# Large-time form of a free wave packet: a 200 keV electron

## Problem

An electron of kinetic energy $K$ = 200 keV travels along $z$ through a field-free section of a microscope column, of length $L$ = 0.2 m. Model it as a spinless particle with energy $E(\mathbf p)=\sqrt{m^2c^4+c^2p^2}$ and initial state

$$\psi_0(\mathbf x)=(2\pi\sigma^2)^{-3/4}\exp\left(-\frac{x^2}{4\sigma^2}+\frac{ip_0z}{\hbar}\right),$$

where $x=|\mathbf x|$ and $E(p_0)=mc^2+K$. The rms width on each axis is an assumed model parameter, $\sigma$ = 20 nm. Use $mc^2$ = 511 keV, $\hbar c$ = 197 eV nm and $c$ = 3.00 × 10⁸ m/s.

**(a)** For $H_0=p^2/2m$, derive a bound on $\sup|\psi|$ and the large-time form of a general packet, with its error.

**(b)** Find the relativistic correction to the mass.

**(c)** At the end of the section, find the packet's widths, the error of the large-time form and a bound on the peak density. Compare the widths with nonrelativistic mechanics at the same $K$.

**(d)** Lengthen the packet along $z$ until its rms energy spread has the assumed value $\sigma_E$ = 0.3 eV. Does the large-time form still apply?

## Solution

Write $\|f\|$ for the $L^2$ norm and $\|f\|_1=\int|f|\,d^3x$. The Fourier transform

$$\hat f(\mathbf p)=(2\pi\hbar)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf x/\hbar}f(\mathbf x)\,d^3x$$

preserves the $L^2$ norm, and $\phi=\hat\psi_0$ is the normalised momentum amplitude. Take $t>0$ unless stated otherwise, and principal branches for complex powers. At each prompt, answer before reading on.

### Step 1. Propagate the packet

Under $H_0$ each momentum component gains the phase $e^{-ip^2t/2m\hbar}$. Transforming back to position requires one Fresnel integral per axis:

$$\int\frac{dp}{2\pi\hbar}\,e^{ips/\hbar-ip^2t/2m\hbar}=\left(\frac{m}{2\pi i\hbar t}\right)^{1/2}e^{ims^2/2\hbar t}.$$

For integrable $\psi_0$, therefore,

$$\psi(\mathbf x,t)=\left(\frac{m}{2\pi i\hbar t}\right)^{3/2}\int e^{im|\mathbf x-\mathbf x'|^2/2\hbar t}\,\psi_0(\mathbf x')\,d^3x'.\tag{1}$$

> **Predict.** The exponential has modulus one. What does that imply for the height of the packet?

The modulus of an integral is at most the integral of the modulus, so

$$\sup_{\mathbf x}|\psi(\mathbf x,t)|\le\left(\frac{m}{2\pi\hbar|t|}\right)^{3/2}\|\psi_0\|_1.\tag{2}$$

This covers negative times too, because reversing $t$ conjugates the kernel.

### Step 2. Take the large-time limit

> **Predict.** Expand $|\mathbf x-\mathbf x'|^2=x^2-2\,\mathbf x\cdot\mathbf x'+x'^2$. Which term can be dropped at large $t$, if $x$ grows in proportion to $t$?

The last one can. The first term leaves the integral as a phase, the second makes a Fourier transform at $\mathbf p=m\mathbf x/t$, and the third gives the phase $\theta=mx'^2/2\hbar t$, which tends to zero at each $\mathbf x'$. Define

$$(U_tf)(\mathbf x)=\left(\frac{m}{it}\right)^{3/2}e^{imx^2/2\hbar t}\,\hat f\left(\frac{m\mathbf x}{t}\right).$$

Equation (1) then reads $\psi=U_t(e^{i\theta}\psi_0)$. The substitution $d^3p=(m/t)^3d^3x$ shows that $U_t$ preserves the norm, so this identity extends by continuity to every square-integrable $\psi_0$. Dropping $\theta$ gives the large-time form

$$\boxed{\psi_{\rm as}(\mathbf x,t)=\left(\frac{m}{it}\right)^{3/2}e^{imx^2/2\hbar t}\,\phi\left(\frac{m\mathbf x}{t}\right).}\tag{3}$$

Since $\psi-\psi_{\rm as}=U_t[(e^{i\theta}-1)\psi_0]$ and $|e^{i\theta}-1|\le|\theta|$, its error is

$$\varepsilon=\|\psi-\psi_{\rm as}\|=\|(e^{i\theta}-1)\psi_0\|\le\|\theta\psi_0\|.\tag{4}$$

The integrand $|e^{i\theta}-1|^2|\psi_0|^2$ tends to zero pointwise and never exceeds $4|\psi_0|^2$. By dominated convergence, $\varepsilon\to0$ as $t\to\infty$. The position density thus becomes the momentum density, rescaled by $\mathbf x=\mathbf pt/m$.

### Step 3. Correct the mass

Put $E_0=E(p_0)=\gamma mc^2$, so that $\gamma=1+K/mc^2$ = 1.39.

> **Predict.** Is it enough to replace $m$ by $\gamma m$?

Write $\mathbf p=p_0\hat{\mathbf z}+\mathbf q$ and expand the energy:

$$E=E_0+vq_z+\frac{q_x^2+q_y^2}{2m_\perp}+\frac{q_z^2}{2m_\parallel}+R(\mathbf q),$$

where $R$ is the remainder and $v=c^2p_0/E_0$. The second derivatives are $c^2/E_0$ across the beam and $m^2c^6/E_0^3$ along it. There are therefore two masses:

$$m_\perp=\gamma m,\qquad m_\parallel=\gamma^3m.$$

Omitting $R$ defines the quadratic model. In it, $\psi=e^{i(p_0z-E_0t)/\hbar}\chi(\boldsymbol\xi,t)$ with $\boldsymbol\xi=\mathbf x-vt\hat{\mathbf z}$, and the envelope $\chi$ moves freely with masses $(m_1,m_2,m_3)=(m_\perp,m_\perp,m_\parallel)$. The kernel factorises by axis, so Steps 1 and 2 hold for $\chi$ with $m^3$ replaced by $m_\perp^2m_\parallel$ and $\theta=\sum_jm_j\xi_j'^2/2\hbar t$. In particular,

$$|\chi_{\rm as}|^2=\frac{m_\perp^2m_\parallel}{t^3}\,|\phi(p_0\hat{\mathbf z}+\mathbf q)|^2,\qquad q_j=\frac{m_j\xi_j}{t}.\tag{5}$$

To bound $R$, note that along any straight line in momentum space $E=c\sqrt{b^2+u^2}$, where $u$ is measured from the point nearest the origin and $b\ge mc$. Then

$$\left|\frac{d^3E}{du^3}\right|=\frac{3cb^2|u|}{(b^2+u^2)^{5/2}},$$

which peaks at $|u|=b/2$ with a value below $c/b^2\le1/m^2c$. Taylor's theorem gives $|R|\le q^3/6m^2c$.

For our packet $|\phi|^2$ is a Gaussian of rms width $\sigma_p=\hbar/2\sigma$ per axis, with $\langle q^6\rangle=105\,\sigma_p^6$. Omitting the phase $e^{-iRt/\hbar}$ therefore changes the state, in norm, by

$$\delta\le\frac t\hbar\|R\phi\|\le\frac{\sqrt{105}\;t\,\sigma_p^3}{6\hbar m^2c}.\tag{6}$$

### Step 4. Find the widths

The momentum, speed and flight time are

- $p_0c=\sqrt{K(K+2mc^2)}$ = 494 keV,
- $v=c\,(p_0c/E_0)$ = 2.08 × 10⁸ m/s,
- $t=L/v$ = (0.2 m)/(2.08 × 10⁸ m/s) = 0.959 ns.

> **Predict.** The packet starts spherical. Does it arrive elongated or flattened along the beam?

By (5), the large-time density is a Gaussian with rms widths $w_j=\sigma_pt/m_j$. The larger mass spreads less, so the packet arrives flattened. With $m_\perp v=p_0$,

$w_\perp=\dfrac{\hbar c\,L}{2\sigma\,p_0c}$ = (197 eV nm)(0.2 m)/[2(20 nm)(494 keV)] = 2.00 µm,

and $w_\parallel=w_\perp/\gamma^2$ = 1.03 µm.

Nonrelativistic mechanics uses the speed $\sqrt{2K/m}$ and the mass $m$ on all axes:

| Quantity | Nonrelativistic | Relativistic |
|---|---|---|
| $v/c$ | 0.885 | 0.695 |
| $t$ (ns) | 0.754 | 0.959 |
| $m_\perp/m$ | 1 | 1.39 |
| $m_\parallel/m$ | 1 | 2.69 |
| $w_\perp$ (µm) | 2.18 | 2.00 |
| $w_\parallel$ (µm) | 2.18 | 1.03 |

It overestimates the transverse width by the factor $p_0/\sqrt{2mK}=\sqrt{(\gamma+1)/2}$ = 1.09, and the longitudinal width by the factor 2.12.

### Step 5. Check the error and the peak

> **Predict.** With what time must $t$ be compared before it counts as large?

Allow a separate initial width $\sigma_j$ on each axis and put $\xi_j'=\sigma_j\eta_j$. Under the weight $|\psi_0|^2$ the $\eta_j$ are independent standard normal variables, and

$$\theta=\sum_ja_j\eta_j^2,\qquad a_j=\frac{\tau_j}{4t},\qquad\tau_j=\frac{2m_j\sigma_j^2}{\hbar}.$$

The Gaussian averages $\langle e^{ia\eta^2}\rangle=(1-2ia)^{-1/2}$ and $\langle\eta^4\rangle=3$ turn (4) into

$$\varepsilon^2=2-2\,\mathrm{Re}\prod_j(1-2ia_j)^{-1/2}\le\Big(\sum_ja_j\Big)^2+2\sum_ja_j^2.\tag{7}$$

The inequality shows that $t\gg\tau_j$ on all three axes makes $\varepsilon$ small. The condition is also necessary, since each factor in the product has modulus $(1+4a_j^2)^{-1/4}$.

Here $\tau_\perp$ = 9.62 ps and $\tau_\parallel$ = 18.6 ps, against $t$ = 959 ps. Equation (7) gives $\varepsilon$ = 0.0130, and (6) bounds $\delta$ by 0.00114. By the triangle inequality, the large-time form lies within 0.0142 in norm of the state evolved with the full $E(\mathbf p)$.

For the peak, $\|\psi_0\|_1=(8\pi\sigma^2)^{3/4}$. In the quadratic model the square of (2) becomes

$$\sup|\chi|^2\le\frac{m_\perp^2m_\parallel\,(8\pi\sigma^2)^{3/2}}{(2\pi\hbar t)^3}=\frac{1}{(2\pi)^{3/2}w_\perp^2w_\parallel}.$$

The bound is 0.0155 µm⁻³, and it equals the central value of the large-time density (5).

### Step 6. Narrow the energy spread

> **Predict.** Does a better-defined energy bring the large-time form sooner or later?

It comes later. To first order in $\mathbf q$ the energy spread is $\sigma_E=\hbar v/2\sigma_z$, so $\tau_\parallel\propto\sigma_E^{-2}$. For part (d),

$\sigma_z=\dfrac{\hbar c\,(v/c)}{2\sigma_E}$ = (197 eV nm)(0.695)/[2(0.3 eV)] = 229 nm.

Now $\tau_\parallel$ = 2.43 ns, which exceeds the flight time, and (7) gives $\varepsilon$ = 0.77. Narrowing the momentum distribution lowers $\langle q^6\rangle$, so the earlier bound on $\delta$ still holds and the quadratic model remains valid.

The three-dimensional large-time form therefore does not apply to this longer model packet at the end of the section. It would require a drift much longer than $v\tau_\parallel$ = 0.507 m, whereas $L$ = 0.2 m.

The error stays of order one until the drift approaches $v\tau_\parallel$, and beyond that it falls as $1/L$. The plot shows $\varepsilon$ from (7) against the drift length at $K$ = 200 keV, for the spherical packet with $\sigma$ = 20 nm and for the lengthened one with the same transverse width and $\sigma_z$ = 229 nm. Lengthening the packet moves $v\tau_\parallel$ from 3.88 mm, well inside the section, to 0.507 m, past its end.

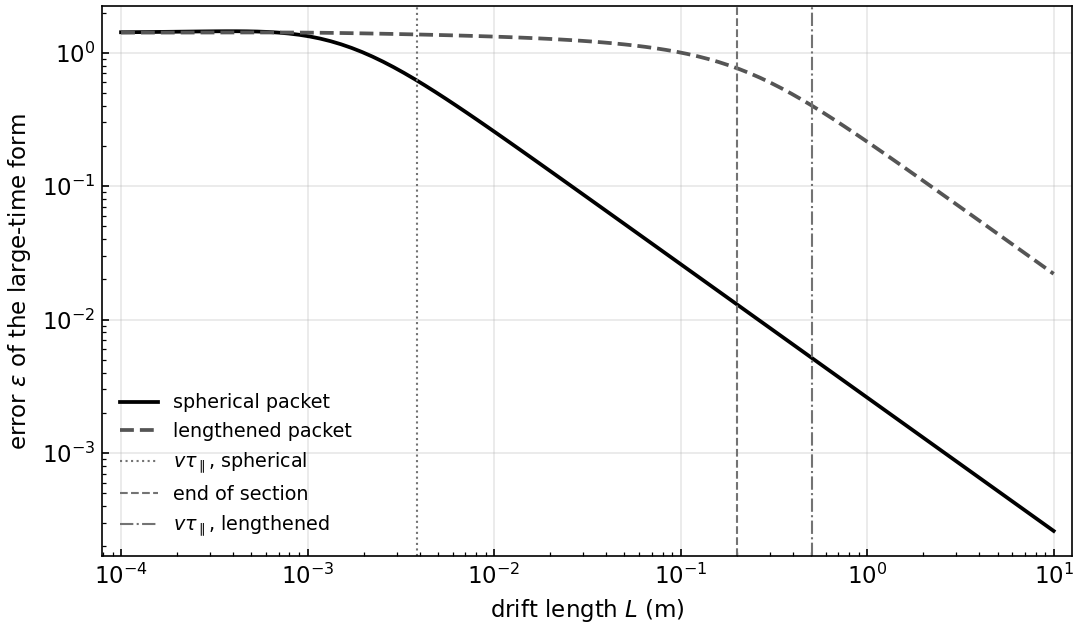

